# Where the instantaneous coupling goes: two CO molecules in the multipolar form

**Lecturer:** The claim to be derived is this: for two neutral molecules in separate regions, the multipolar Hamiltonian has no instantaneous term that couples them. The premises are as follows.

1. The theory is non-relativistic and in SI units. Molecule $X=A,B$ has point charges $q_\alpha$ with masses $m_\alpha$, positions $\mathbf r_\alpha$ and $\sum_{\alpha\in X}q_\alpha=0$.
2. Each molecule has a fixed reference point $\mathbf R_X$. All its charges lie in a ball around $\mathbf R_X$, and the two balls are disjoint. For quantum particles, this means that the wave function vanishes when a charge is outside its ball.
3. Each charge belongs to one molecule, so electron exchange between $A$ and $B$ is left out. Spin is left out too.
4. Integrals over wave vectors that couple $A$ to $B$ carry a factor $e^{-s^2k^2}$, with $s\to0$ at fixed separation.

In the Coulomb gauge, with $\nabla\cdot\mathbf A=0$, the Hamiltonian is
$$H=\sum_\alpha\frac{[\mathbf p_\alpha-q_\alpha\mathbf A(\mathbf r_\alpha)]^2}{2m_\alpha}+V_{AA}+V_{BB}+V_{AB}+H_F,$$
$$H_F=\int\left[\frac{\boldsymbol\Pi^2}{2\varepsilon_0}+\frac{\varepsilon_0c^2(\nabla\times\mathbf A)^2}{2}\right]d^3r .$$
Here $V_{AB}$ is the Coulomb energy between the molecules, and $\boldsymbol\Pi=-\varepsilon_0\mathbf E_\perp$ is the momentum conjugate to $\mathbf A$:
$$[A_i(\mathbf r),\Pi_j(\mathbf r')]=i\hbar\,\delta^\perp_{ij}(\mathbf r-\mathbf r').$$
The kernel $\delta^\perp_{ij}$ projects a vector field on its divergence-free part.

**Student:** $V_{AB}$ stands there in plain sight and acts without delay. How can a change of description remove it?

**Lecturer:** By producing a second instantaneous term that is its negative. The change of description needs a polarisation field. With $\mathbf x_\alpha=\mathbf r_\alpha-\mathbf R_X$, define
$$\mathbf P_X(\mathbf r)=\sum_{\alpha\in X}q_\alpha\mathbf x_\alpha\int_0^1\delta(\mathbf r-\mathbf R_X-\lambda\mathbf x_\alpha)\,d\lambda,\qquad \mathbf P=\mathbf P_A+\mathbf P_B .$$
It lives on the straight segments from the reference point to the charges. For any smooth function $f$,
$$\int\mathbf P_X\cdot\nabla f\,d^3r=\sum_{\alpha\in X}q_\alpha\int_0^1\frac{d}{d\lambda}f(\mathbf R_X+\lambda\mathbf x_\alpha)\,d\lambda=\sum_{\alpha\in X}q_\alpha[f(\mathbf r_\alpha)-f(\mathbf R_X)].$$
Neutrality removes the last term. Integration by parts on the left then gives $\nabla\cdot\mathbf P_X=-\rho_X$, where $\rho_X$ is the charge density.

## The transformation

**Lecturer:** Let $S=\int\mathbf P\cdot\mathbf A\,d^3r$ and replace each operator $O$ by $e^{-iS/\hbar}Oe^{iS/\hbar}$. This is unitary, so the spectrum stays the same. Positions and $\mathbf A$ commute with $S$, so the Coulomb energies and the magnetic field $\mathbf B=\nabla\times\mathbf A$ are unchanged.

**Student:** And the two momenta?

**Lecturer:** The field momentum shifts by a commutator:
$$\boldsymbol\Pi\to\boldsymbol\Pi-\frac{i}{\hbar}[S,\boldsymbol\Pi]=\boldsymbol\Pi-\frac{i}{\hbar}(i\hbar\mathbf P_\perp)=\boldsymbol\Pi+\mathbf P_\perp .$$
The series stops there because $\mathbf P_\perp$ commutes with $S$. The particle momentum becomes $\mathbf p_\alpha+\nabla_\alpha S$. For the gradient, take one charge, with $\mathbf A$ evaluated at $\mathbf R_X+\lambda\mathbf x$ and repeated indices summed:
$$\partial_i\int_0^1x_jA_j\,d\lambda=\int_0^1(A_i+\lambda x_j\partial_iA_j)\,d\lambda .$$
Since $d(\lambda A_i)/d\lambda=A_i+\lambda x_j\partial_jA_i$, this equals
$$A_i(\mathbf r_\alpha)+\int_0^1\lambda\,x_j(\partial_iA_j-\partial_jA_i)\,d\lambda=A_i(\mathbf r_\alpha)+\int_0^1\lambda\,[\mathbf x\times\mathbf B]_i\,d\lambda .$$
Multiplied by $q_\alpha$, the first term cancels the vector potential in the kinetic energy:
$$\mathbf p_\alpha-q_\alpha\mathbf A(\mathbf r_\alpha)\to\mathbf p_\alpha+q_\alpha\int_0^1\lambda\,\mathbf x_\alpha\times\mathbf B(\mathbf R_X+\lambda\mathbf x_\alpha)\,d\lambda .$$
Each kinetic term now holds the coordinates of one charge and the magnetic field inside its own ball. It has no direct coupling between $A$ and $B$.

**Student:** Then the new instantaneous term must come from the field energy.

**Lecturer:** It does. Expanding the square gives
$$\frac{(\boldsymbol\Pi+\mathbf P_\perp)^2}{2\varepsilon_0}=\frac{\boldsymbol\Pi^2}{2\varepsilon_0}+\frac{\boldsymbol\Pi\cdot\mathbf P_\perp}{\varepsilon_0}+\frac{\mathbf P_\perp^2}{2\varepsilon_0}.$$
In the last term, $\mathbf P_\perp=\mathbf P_{A\perp}+\mathbf P_{B\perp}$. The squares belong to one molecule each. The cross term couples the two, and together with the Coulomb energy it makes up the whole direct coupling:
$$W_{AB}=V_{AB}+\frac1{\varepsilon_0}\int\mathbf P_{A\perp}\cdot\mathbf P_{B\perp}\,d^3r .$$

## The cancellation

**Student:** One term is built from charges, the other from a transverse field. Why should they match?

**Lecturer:** Write the Coulomb energy with the polarisation as well. The electrostatic field of $X$ is $\mathbf E_{X\parallel}=-\nabla\phi_X$, and Gauss's law gives $\varepsilon_0\nabla\cdot\mathbf E_{X\parallel}=\rho_X=-\nabla\cdot\mathbf P_X$. The fields $\varepsilon_0\mathbf E_{X\parallel}$ and $-\mathbf P_{X\parallel}$ are both curl-free, vanish at infinity and have the same divergence. They are therefore equal:
$$\mathbf E_{X\parallel}=-\mathbf P_{X\parallel}/\varepsilon_0 .$$
Now integrate by parts:
$$V_{AB}=\int\rho_A\phi_B\,d^3r=\varepsilon_0\int(\nabla\cdot\mathbf E_{A\parallel})\phi_B\,d^3r=\varepsilon_0\int\mathbf E_{A\parallel}\cdot\mathbf E_{B\parallel}\,d^3r .$$
The surface term vanishes, because for neutral molecules $\phi_B$ falls at least as $r^{-2}$ and $\mathbf E_{A\parallel}$ at least as $r^{-3}$. Hence
$$V_{AB}=\frac1{\varepsilon_0}\int\mathbf P_{A\parallel}\cdot\mathbf P_{B\parallel}\,d^3r .$$
In Fourier space a longitudinal field points along $\mathbf k$ and a transverse one is perpendicular to it. By Parseval's theorem the mixed integrals $\int\mathbf P_{A\parallel}\cdot\mathbf P_{B\perp}\,d^3r$ and $\int\mathbf P_{A\perp}\cdot\mathbf P_{B\parallel}\,d^3r$ are zero. The two parts of $W_{AB}$ therefore add to the full product:
$$W_{AB}=\frac1{\varepsilon_0}\int\mathbf P_A\cdot\mathbf P_B\,d^3r=0 .$$
The integral vanishes because $\mathbf P_A$ is zero outside the ball of $A$, $\mathbf P_B$ is zero outside the ball of $B$, and the balls are disjoint.

**Student:** Would it be enough that the charges themselves do not overlap?

**Lecturer:** No. Let each molecule be a pair of opposite charges with its reference point at the midpoint, and let the two segments cross at an oblique angle. The four charges are apart, yet both polarisations are nonzero at the crossing, and $\mathbf P_A\cdot\mathbf P_B$ does not vanish there. The condition is on the polarisation fields. Disjoint balls meet it, because a ball contains every segment from its centre to a point inside it.

The Hamiltonian that remains is
$$H'=\sum_X H_X+H_F+\frac1{\varepsilon_0}\int\boldsymbol\Pi\cdot(\mathbf P_A+\mathbf P_B)\,d^3r .$$
$H_X$ holds the transformed kinetic terms of $X$, $V_{XX}$ and the transverse self-term of $X$. In the coupling, $\mathbf P$ may replace $\mathbf P_\perp$ because $\boldsymbol\Pi$ is transverse.

**Student:** A transverse field is itself non-local, since the projection spreads it over all space. What makes the remaining coupling retarded?

**Lecturer:** Look at what $\boldsymbol\Pi$ now stands for. The physical field $-\varepsilon_0\mathbf E_\perp$ is represented by $\boldsymbol\Pi+\mathbf P_\perp$, so
$$-\boldsymbol\Pi=\varepsilon_0\mathbf E_\perp+\mathbf P_\perp=\varepsilon_0(\mathbf E_\perp+\mathbf E_\parallel)+\mathbf P_\parallel+\mathbf P_\perp=\varepsilon_0\mathbf E+\mathbf P .$$
The second step adds $\varepsilon_0\mathbf E_\parallel+\mathbf P_\parallel=0$. Inside the ball of $B$, where $\mathbf P_A=0$, the contribution of source $A$ to $-\boldsymbol\Pi$ is $\varepsilon_0\mathbf E_A$, the complete electric field. Maxwell's equations give
$$\nabla^2\mathbf E-\frac1{c^2}\frac{\partial^2\mathbf E}{\partial t^2}=\frac{\nabla\rho}{\varepsilon_0}+\mu_0\frac{\partial\mathbf J}{\partial t}.$$
The sources on the right are confined to the molecules. In the retarded solution, $\mathbf E_A(\mathbf r,t)$ depends on the charge and current of $A$ at $\mathbf r'$ at the earlier time $t-|\mathbf r-\mathbf r'|/c$. The magnetic field obeys a wave equation with the local source $-\mu_0\nabla\times\mathbf J$, so the magnetic coupling is retarded in the same way.

## Static dipoles and one-photon exchange

**Student:** Two static dipoles attract or repel with an energy proportional to $R^{-3}$. You have deleted the term that says so.

**Lecturer:** The photons must return it. Model each CO molecule by charges pinned in place, with fixed orientation. Pinning is the limit $m_\alpha\to\infty$, in which the kinetic terms and their magnetic coupling drop out. What is left acts on the field alone. In a box of volume $V$, with real polarisation vectors $\mathbf e$ and $\omega=ck$,
$$\boldsymbol\Pi(\mathbf r)=-i\sum_{\mathbf k,\mathbf e}\sqrt{\frac{\hbar\varepsilon_0\omega}{2V}}\;\mathbf e\left(a\,e^{i\mathbf k\cdot\mathbf r}-a^\dagger e^{-i\mathbf k\cdot\mathbf r}\right).$$
With $\tilde{\mathbf P}_X(\mathbf k)=\int\mathbf P_X e^{-i\mathbf k\cdot\mathbf r}d^3r$, each mode has the Hamiltonian
$$\hbar\omega\,a^\dagger a+g\,a^\dagger+g^*a,\qquad g=g_A+g_B,\qquad g_X=i\sqrt{\frac{\hbar\omega}{2\varepsilon_0V}}\;\mathbf e\cdot\tilde{\mathbf P}_X ,$$
apart from its zero-point energy. In second-order perturbation theory, $B$ emits a photon and $A$ absorbs it, or the reverse. The intermediate state lies $\hbar\omega$ higher, so the two orders add to
$$\Delta E_{\text{mode}}=-\frac{g_A^*g_B+g_B^*g_A}{\hbar\omega}.$$

**Student:** That is second order. What about the higher orders?

**Lecturer:** They add nothing. Completing the square gives
$$\hbar\omega\,a^\dagger a+g\,a^\dagger+g^*a=\hbar\omega\left(a^\dagger+\frac{g^*}{\hbar\omega}\right)\left(a+\frac{g}{\hbar\omega}\right)-\frac{|g|^2}{\hbar\omega}.$$
The shifted operators obey the same commutation rule as $a$ and $a^\dagger$, so the ground-state shift is $-|g|^2/\hbar\omega$. Its cross part is $\Delta E_{\text{mode}}$. Summed over modes, the factor $\omega$ in $g_A^*g_B$ cancels the denominator, and Parseval's theorem yields
$$\Delta E=-\frac1{\varepsilon_0V}\sum_{\mathbf k,\mathbf e}\text{Re}\left[(\mathbf e\cdot\tilde{\mathbf P}_A)^*(\mathbf e\cdot\tilde{\mathbf P}_B)\right]=-\frac1{\varepsilon_0}\int\mathbf P_{A\perp}\cdot\mathbf P_{B\perp}\,d^3r .$$
Since $W_{AB}=0$, the right side equals $V_{AB}$.

**Student:** That uses the cancellation to confirm itself. Can the photon sum be done without it?

**Lecturer:** Yes, for point dipoles $\boldsymbol\mu_X$ at $\mathbf R_X$. Then $\tilde{\mathbf P}_X=\boldsymbol\mu_Xe^{-i\mathbf k\cdot\mathbf R_X}$. Let $\mathbf R=\mathbf R_B-\mathbf R_A$, $R=|\mathbf R|$ and $\hat{\mathbf R}=\mathbf R/R$. The two polarisations satisfy $\sum_{\mathbf e}e_ie_j=\delta_{ij}-\hat k_i\hat k_j$, so for $V\to\infty$
$$\Delta E=-\frac{\mu_{Ai}\mu_{Bj}}{\varepsilon_0}\,T_{ij},\qquad T_{ij}=\lim_{s\to0}\int\frac{d^3k}{(2\pi)^3}(\delta_{ij}-\hat k_i\hat k_j)e^{i\mathbf k\cdot\mathbf R-s^2k^2}.$$
The $\delta_{ij}$ part is a Gaussian, $(4\pi s^2)^{-3/2}e^{-R^2/4s^2}$, which goes to zero for $R>0$. In the other part, $\hat k_i\hat k_j=k_ik_j/k^2$, and each $k_i$ comes from a derivative $-i\partial_i$ with respect to $\mathbf R$. Hence
$$T_{ij}=\lim_{s\to0}\partial_i\partial_jG_s(R),\qquad G_s(R)=\int\frac{d^3k}{(2\pi)^3}\frac{e^{i\mathbf k\cdot\mathbf R-s^2k^2}}{k^2}=\frac1{2\pi^2R}\int_0^\infty\frac{\sin kR}{k}e^{-s^2k^2}dk .$$
The derivative of the last integral with respect to $R$ is $\int_0^\infty\cos(kR)\,e^{-s^2k^2}dk=\frac{\sqrt\pi}{2s}e^{-R^2/4s^2}$. Integrating this from zero gives $\frac{\pi}{2}\,\text{erf}(R/2s)$, so
$$G_s(R)=\frac{\text{erf}(R/2s)}{4\pi R}.$$
For $R>0$ this and its derivatives tend to those of $1/(4\pi R)$ as $s\to0$, because the differences carry the factor $e^{-R^2/4s^2}$. Two derivatives yield
$$T_{ij}=\frac{3\hat R_i\hat R_j-\delta_{ij}}{4\pi R^3},$$
and therefore
$$\boxed{\Delta E=\frac{\boldsymbol\mu_A\cdot\boldsymbol\mu_B-3(\boldsymbol\mu_A\cdot\hat{\mathbf R})(\boldsymbol\mu_B\cdot\hat{\mathbf R})}{4\pi\varepsilon_0R^3}}$$
This is the electrostatic dipole-dipole energy, obtained from transverse photons.

## Numbers for the CO pair

**Student:** Show me the bookkeeping in energies.

**Lecturer:** Take two model CO molecules at $R=$ 1 nm, each with an assumed dipole of 0.1 D. Both dipoles point along $\hat{\mathbf R}$, so $\Delta E=-2\mu^2/(4\pi\varepsilon_0R^3)$. The energies below belong to this model.

| Contribution | Coulomb gauge (meV) | Multipolar form (meV) |
|---|---|---|
| Coulomb term $V_{AB}$ | −0.0125 | −0.0125 |
| Transverse cross term | 0 | 0.0125 |
| One-photon exchange | 0 | −0.0125 |
| Total | −0.0125 | −0.0125 |

In the Coulomb gauge the exchange entry is zero because pinned charges do not couple to $\mathbf A$. In the multipolar form the first two entries cancel, and the exchange supplies the total. With both dipoles parallel to each other and perpendicular to $\hat{\mathbf R}$, the boxed formula gives 0.00624 meV, a repulsion.

Both exchange curves level off at the Coulomb energy $V_{AB}$ of their arrangement as the cutoff length $s$ goes to zero. They show the one-photon exchange between the point dipoles of 0.1 D at $R=$ 1 nm, with the factor $e^{-s^2k^2}$ kept at finite $s$, for dipoles along $\hat{\mathbf R}$ (collinear) and perpendicular to it (side by side). At the largest $s$ shown even the side-by-side energy is negative, and its repulsion appears only when photons of shorter wavelength are let in.

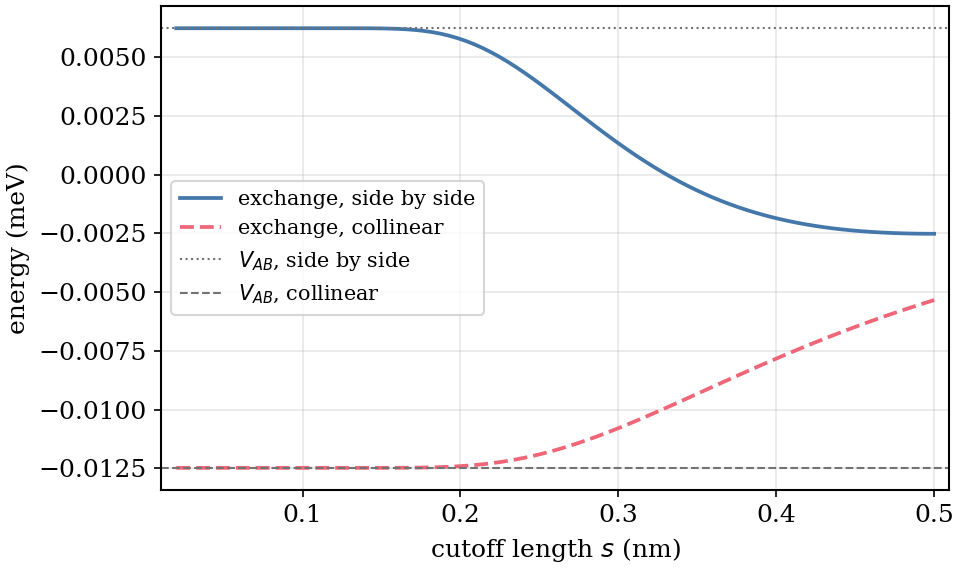

**Student:** A molecule is not a point. Does the balance survive a finite length?

**Lecturer:** The general result $\Delta E=V_{AB}$ did not use point dipoles. Give each molecule charges $\pm q$ an assumed distance $d=$ 0.1 nm apart, centred on its reference point, with $qd=\mu$. The balls have radius $d/2$ and are disjoint because $d<R$. In the collinear arrangement the two like pairs are at distance $R$ and the unlike pairs at $R-d$ and $R+d$:
$$V_{AB}=\frac{q^2}{4\pi\varepsilon_0}\left(\frac2R-\frac1{R-d}-\frac1{R+d}\right)=-\frac{2\mu^2}{4\pi\varepsilon_0R^3}\,\frac1{1-d^2/R^2}.$$
This gives −0.01261 meV, larger in magnitude than the point-dipole value by 1.0 per cent. Photon exchange supplies this energy too, since the direct terms of the extended molecules also cancel.